# Fusing time of a line with heat loss

## Premises and conventions

A metal line lies on an insulator above a substrate held at temperature $T_0$. Its temperature rise is $\theta=T-T_0$.

1. The line has a single temperature, uniform along and across it.
2. Its heat capacity $C>0$ is constant.
3. It loses heat at the rate $G\theta$, with constant $G>0$. The loss path stores no heat.
4. Its resistance is $R_0(1+\alpha\theta)$, with constant $\alpha>0$. Both $R_0$ and $\alpha$ refer to $T_0$.
5. A constant current $I$ is switched on at $t=0$, when $\theta=0$.

By premises 4 and 5 the Joule power is $p(1+\alpha\theta)$, where $p=I^2R_0$ is the initial power.

The **fusing time** $t_m$ is defined as the first time at which $\theta$ reaches the melting rise $\theta_m=T_m-T_0>0$, with $T_m$ the melting temperature. It marks the onset of melting, so no latent heat enters it.

Abbreviations:

$$k=\alpha p-G,\qquad \tau=\frac{C}{G},\qquad a=\alpha\theta_m .$$

## Result

The line reaches its melting point when $p$ exceeds the threshold

$$p_c=\frac{G\theta_m}{1+\alpha\theta_m}, \tag{1}$$

and it does so at

$$t_m=\frac{C}{\alpha p-G}\,\ln\!\left[1+\frac{(\alpha p-G)\,\theta_m}{p}\right]. \tag{2}$$

For $\alpha p=G$, equation (2) is read as its limit $t_m=C\theta_m/p$. For $p\le p_c$ the melting point is not reached in any finite time.

## Route 1: energy balance, with time as a function of temperature

**Net power.** The first law equates the rate of heat storage to Joule power minus loss:

$$C\,\frac{d\theta}{dt}=N(\theta),\qquad N(\theta)=p(1+\alpha\theta)-G\theta=p+k\theta . \tag{3}$$

**Sign of the net power.** $N$ is linear in $\theta$, and $N(0)=p>0$. Positivity on the whole interval $[0,\theta_m]$ is therefore equivalent to positivity at its upper end. There

$$N(\theta_m)=p(1+a)-G\theta_m=(1+a)(p-p_c), \tag{4}$$

with $p_c$ given by (1). The sign of $p-p_c$ separates two cases.

**Case $p>p_c$.** The temperature rises strictly up to $\theta_m$, so $\theta$ can serve as the independent variable. A step $d\theta$ needs the heat $C\,d\theta$, supplied at the rate $N$. Adding the times of all steps gives

$$t_m=\int_0^{\theta_m}\frac{C\,d\theta}{N(\theta)} . \tag{5}$$

For $k\ne0$ substitute $N$ itself, with $dN=k\,d\theta$:

$$t_m=\frac{C}{k}\int_{p}^{p+k\theta_m}\frac{dN}{N}=\frac{C}{k}\,\ln\!\left(1+\frac{k\theta_m}{p}\right).$$

This is (2). The argument of the logarithm is $N(\theta_m)/N(0)$, the ratio of final to initial net power. For $k>0$ it exceeds 1. For $k<0$ it lies between 0 and 1, so logarithm and prefactor are both negative. In either case $t_m>0$.

For $k=0$ the integrand of (5) is the constant $C/p$, and $t_m=C\theta_m/p$.

**Case $p\le p_c$.** Now $p+k\theta_m\le0$, which forces $k<0$. The net power vanishes at

$$\theta_s=\frac{p}{G-\alpha p}\le\theta_m , \tag{6}$$

and can be written $N=|k|(\theta_s-\theta)$. The time needed to reach a rise $\theta<\theta_s$ is

$$t(\theta)=\frac{C}{|k|}\int_0^\theta\frac{d\theta'}{\theta_s-\theta'}=\frac{C}{|k|}\,\ln\frac{\theta_s}{\theta_s-\theta}.$$

It diverges as $\theta\to\theta_s$. At every finite time $\theta<\theta_s\le\theta_m$, and the line does not melt. This establishes the threshold (1).

## Route 2: impulse response and summation of the feedback

**Response to a packet of heat.** Take the line without current. A packet of heat $E$ deposited at $t=0$ raises its temperature by $E/C$. Stored heat leaves at the constant fractional rate $G/C=1/\tau$. The rise per unit deposited energy is therefore

$$h(t)=\frac{1}{C}\,e^{-t/\tau},\qquad t\ge0 .$$

**Superposition.** Treat the Joule heat as a succession of packets. The thermal response is linear and independent of the time of deposit, so the rises add:

$$\theta(t)=\int_0^t h(t-u)\,p\,[1+\alpha\theta(u)]\,du . \tag{7}$$

With the convolution $(f*g)(t)=\int_0^t f(t-u)\,g(u)\,du$, this reads $\theta=p\,h*1+\alpha p\,h*\theta$.

**Generations of heat.** The power $p$ in the cold resistance produces a rise $\theta_0$. That rise adds the power $\alpha p\,\theta_0$, which produces a further rise $\theta_1$, and so on:

$$\theta_0=p\,h*1,\qquad \theta_{n+1}=\alpha p\,h*\theta_n .$$

Let $h_n$ be the convolution of $n$ factors $h$. Convolution is associative, so

$$\theta_n(t)=p\,(\alpha p)^n\int_0^t h_{n+1}(u)\,du . \tag{8}$$

**Repeated convolution.** The kernels are

$$h_{n+1}(t)=\frac{t^n\,e^{-t/\tau}}{n!\,C^{\,n+1}} .$$

This holds for $n=0$. In the next convolution the two exponentials combine into $e^{-t/\tau}$, which completes the induction:

$$(h*h_{n+1})(t)=\frac{e^{-t/\tau}}{n!\,C^{\,n+2}}\int_0^t u^n\,du=\frac{t^{n+1}\,e^{-t/\tau}}{(n+1)!\,C^{\,n+2}} .$$

Hence

$$\theta_n(t)=\frac{p}{C}\int_0^t\frac{1}{n!}\left(\frac{\alpha p\,u}{C}\right)^{\!n}e^{-u/\tau}\,du . \tag{9}$$

**Sum.** The exponential series converges uniformly on $[0,t]$, so sum and integral may be exchanged:

$$\theta(t)=\sum_{n=0}^\infty\theta_n(t)=\frac{p}{C}\int_0^t e^{(\alpha p-G)u/C}\,du=\frac{p}{k}\left(e^{kt/C}-1\right). \tag{10}$$

For $k=0$ the integral gives $\theta=pt/C$. Summing the recursion for $\theta_n$ shows that (10) solves (7).

**Uniqueness.** The difference $\delta$ of two solutions bounded on $[0,t]$ obeys $\delta=\alpha p\,h*\delta$. Insert this relation into itself $n$ times and use $e^{-u/\tau}\le1$:

$$|\delta(t)|\le\frac{(\alpha p\,t/C)^n}{n!}\,\sup_{[0,t]}|\delta| .$$

The right side tends to zero as $n\to\infty$, so $\delta=0$.

**Threshold from the loop gain.** Each generation (9) is positive and rises strictly with $t$. With $\int_0^\infty u^ne^{-u/\tau}du=n!\,\tau^{n+1}$, its final value is

$$\theta_n(\infty)=\frac{p}{G}\,\ell^{\,n},\qquad \ell=\frac{\alpha p}{G}.$$

The loop gain $\ell$ is the ratio of successive final values. By monotone convergence, $\theta(\infty)$ is the sum of this geometric series.

- For $\ell<1$ the sum is $(p/G)/(1-\ell)$, approached from below. Melting in finite time is equivalent to this sum exceeding $\theta_m$, that is, to $p(1+a)>G\theta_m$, or $p>p_c$.
- For $\ell\ge1$ the series diverges, and $\theta$ passes every finite level. Here $p\ge G/\alpha>p_c$.

Together the two cases give the threshold (1).

**Fusing time.** For $p>p_c$ set $\theta(t_m)=\theta_m$ in (10):

$$e^{kt_m/C}=1+\frac{k\theta_m}{p}.$$

Taking the logarithm gives (2). For $k=0$, $pt_m/C=\theta_m$ gives its limiting form.

## What each route assumes

Both routes rest on premises 1 to 5, which set the range of validity of (1) and (2). They use these premises at different steps.

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | Instantaneous energy balance | Superposition of responses to past heating |
| Structural premise | The present temperature fixes the net power | Linear, time-invariant thermal response; power linear in $\theta$ |
| Used for the closed form | Constant $C$; $N$ linear in $\theta$ | $h$ is a single exponential |
| Mathematical tool | Change of variable, with $\theta(t)$ monotonic | Convergent series; uniqueness of the solution |
| Origin of the threshold | $N$ vanishes at $\theta_m$ | The final values of the generations sum to $\theta_m$ |

**The integral (5) needs no linearity.** It holds for any continuous $C(\theta)>0$ and any continuous $N(\theta)$ that is positive on $[0,\theta_m]$. For example, replace the constant current by a constant voltage $V$:

$$N(\theta)=\frac{V^2}{R_0(1+\alpha\theta)}-G\theta .$$

This function decreases with $\theta$, so its value at $\theta_m$ again decides. The threshold for the initial power $V^2/R_0$ is $G\theta_m(1+a)=(1+a)^2p_c$.

**Route 2 needs no single exponential up to (8).** Let the loss path store heat, and describe line and path by any positive, bounded, continuous $h$ with finite thermal resistance $Z=\int_0^\infty h\,dt$. The integral of a convolution is the product of the integrals, so (8) gives $\theta_n(\infty)=pZ(\alpha pZ)^n$. The same geometric series then yields

$$p_c=\frac{\theta_m}{Z\,(1+\alpha\theta_m)} .$$

The threshold (1) thus carries over with $G=1/Z$, while the time (2) was derived from the single exponential.

## Consequences under premises 1 to 5

**Melting without runaway.** By (10) the rise is unbounded for $p\ge p_r=G/\alpha$. Since

$$p_c=\frac{a}{1+a}\,p_r<p_r ,$$

there is a range $p_c<p<p_r$ in which the line melts on its way toward a steady value above $\theta_m$. The corresponding currents are $I_c=\sqrt{p_c/R_0}$ and $I_r=\sqrt{p_r/R_0}$.

**Scaled form.** Put $x=p/p_c=(I/I_c)^2$. Then $k/G=ax/(1+a)-1$, and with (4) equation (2) becomes

$$\frac{t_m}{\tau}=\frac{1+a}{ax-1-a}\,\ln\!\left[(1+a)\left(1-\frac1x\right)\right]. \tag{11}$$

As $x\to1$ from above, $t_m$ diverges logarithmically:

$$t_m\simeq(1+a)\,\tau\,\ln\frac{1}{(1+a)(x-1)} .$$

**Adiabatic bound.** Setting $G=0$ in (5) gives

$$t_{\rm ad}=\frac{C}{\alpha p}\,\ln(1+a),$$

so $I^2t_{\rm ad}$ is independent of the current. Heat loss lowers $N$ at every $\theta>0$, hence $t_m>t_{\rm ad}$. By (2), $t_m/t_{\rm ad}\to1$ as $p\to\infty$.

**Pulse rating.** $N$ increases with $p$ at every $\theta$, so $t_m$ falls strictly, from infinity at $p_c$ to zero as $p\to\infty$. For each duration $t_p$ of a rectangular pulse there is thus one current that brings the line to $\theta_m$ at the end of the pulse. It solves (11) with $t_m=t_p$.

**Heat budget.** Integrating (3) over time gives $C\theta_m=pt_m+k\int_0^{t_m}\theta\,dt$. For $k\ne0$ the heat lost before melting is therefore

$$Q=G\int_0^{t_m}\theta\,dt=\frac{G}{k}\,(C\theta_m-pt_m).$$

The fraction of the Joule heat still in the line at $t_m$ is $\eta=C\theta_m/(C\theta_m+Q)$.

## Example: a model thin-film resistor

Take a rectangular metal film on an insulating layer of a chip. Heat leaves through its bottom face, and its other faces are insulated. All parameters in the table are assumed, and the results are the model's.

| Assumed parameter | Value |
|---|---|
| Length $L$ | 200 µm |
| Width $w$ | 2 µm |
| Thickness $d$ | 500 nm |
| Heat capacity per volume $c_v$ | 3 J/(cm³ K) |
| Resistivity $\rho_0$ at $T_0$ | 10⁻⁷ Ω m |
| Temperature coefficient $\alpha$ | 0.003 K⁻¹ |
| Melting rise $\theta_m$ | 1500 K |
| Conductance per area to the substrate $g_b$ | 1000 W/(cm² K) |

The lumped quantities follow:

- $C=c_vLwd$ = 0.600 nJ/K
- $G=g_bLw$ = 4 mW/K
- $R_0=\rho_0L/(wd)$ = 20 Ω
- $\tau$ = 150 ns and $a$ = 4.5

The threshold is $p_c$ = 1.09 W, or $I_c$ = 234 mA. Runaway begins at $I_r$ = 258 mA. A current of 200 mA lies below threshold, and by (6) the rise levels off at 500 K.

Above threshold:

| $I$ (mA) | $p/p_c$ | $t_m$ (ns) | $t_{\rm ad}$ (ns) | $\eta$ |
|---|---|---|---|---|
| 240 | 1.06 | 1359 | 296 | 0.16 |
| 300 | 1.65 | 331 | 189 | 0.51 |
| 500 | 4.58 | 79.6 | 68.2 | 0.83 |
| 1000 | 18.3 | 17.7 | 17.0 | 0.96 |

The first row lies between $I_c$ and $I_r$: the line melts without runaway, and most of the Joule heat has gone to the substrate by then. In the last row more than nine tenths of the heat is still in the line.

At 300 mA the two routes can be followed numerically. The integral (5) gives 331.37 ns. The generations (9), summed from $n=0$ to $25$, reach $\theta_m$ at 331.37 ns. At that moment the first three contribute 401 K, 393 K and 311 K.

For a pulse of 100 ns, equation (11) gives $x$ = 3.79. The model line reaches its melting point within this pulse at currents from 454 mA upward.

The fusing time (2) of the model line is plotted against the current, together with the adiabatic bound, for $\tau$ = 150 ns and $a$ = 4.5. It approaches $t_{\rm ad}\propto I^{-2}$ at high currents, passes smoothly through the onset of runaway at $I_r$, and diverges as the current falls to $I_c$ = 234 mA. Its crossing with the horizontal line at $t_p$ = 100 ns is the pulse rating.

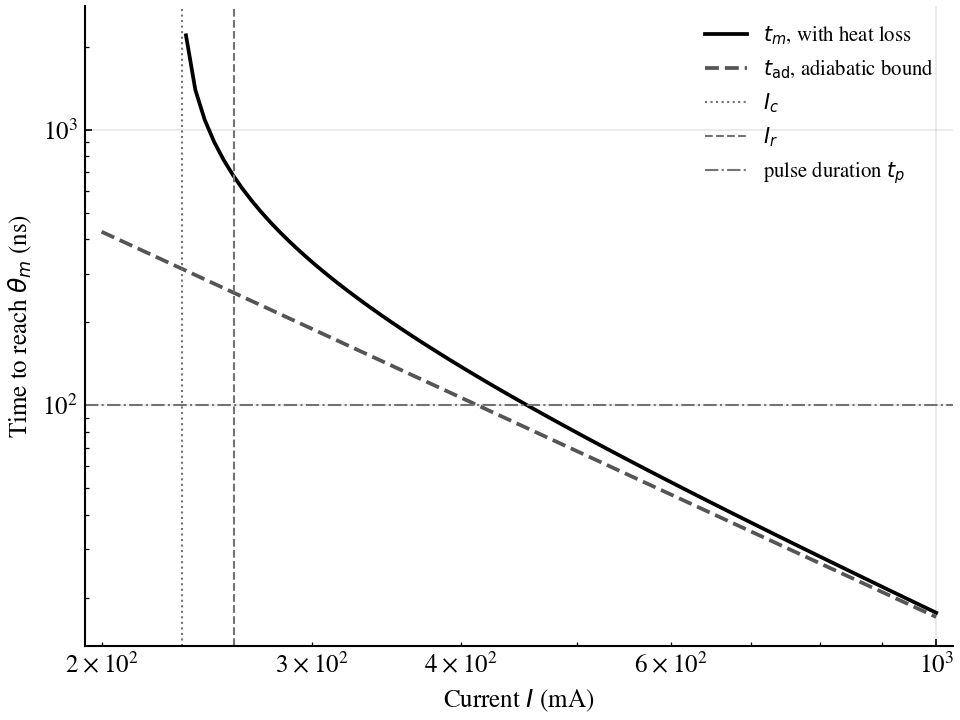

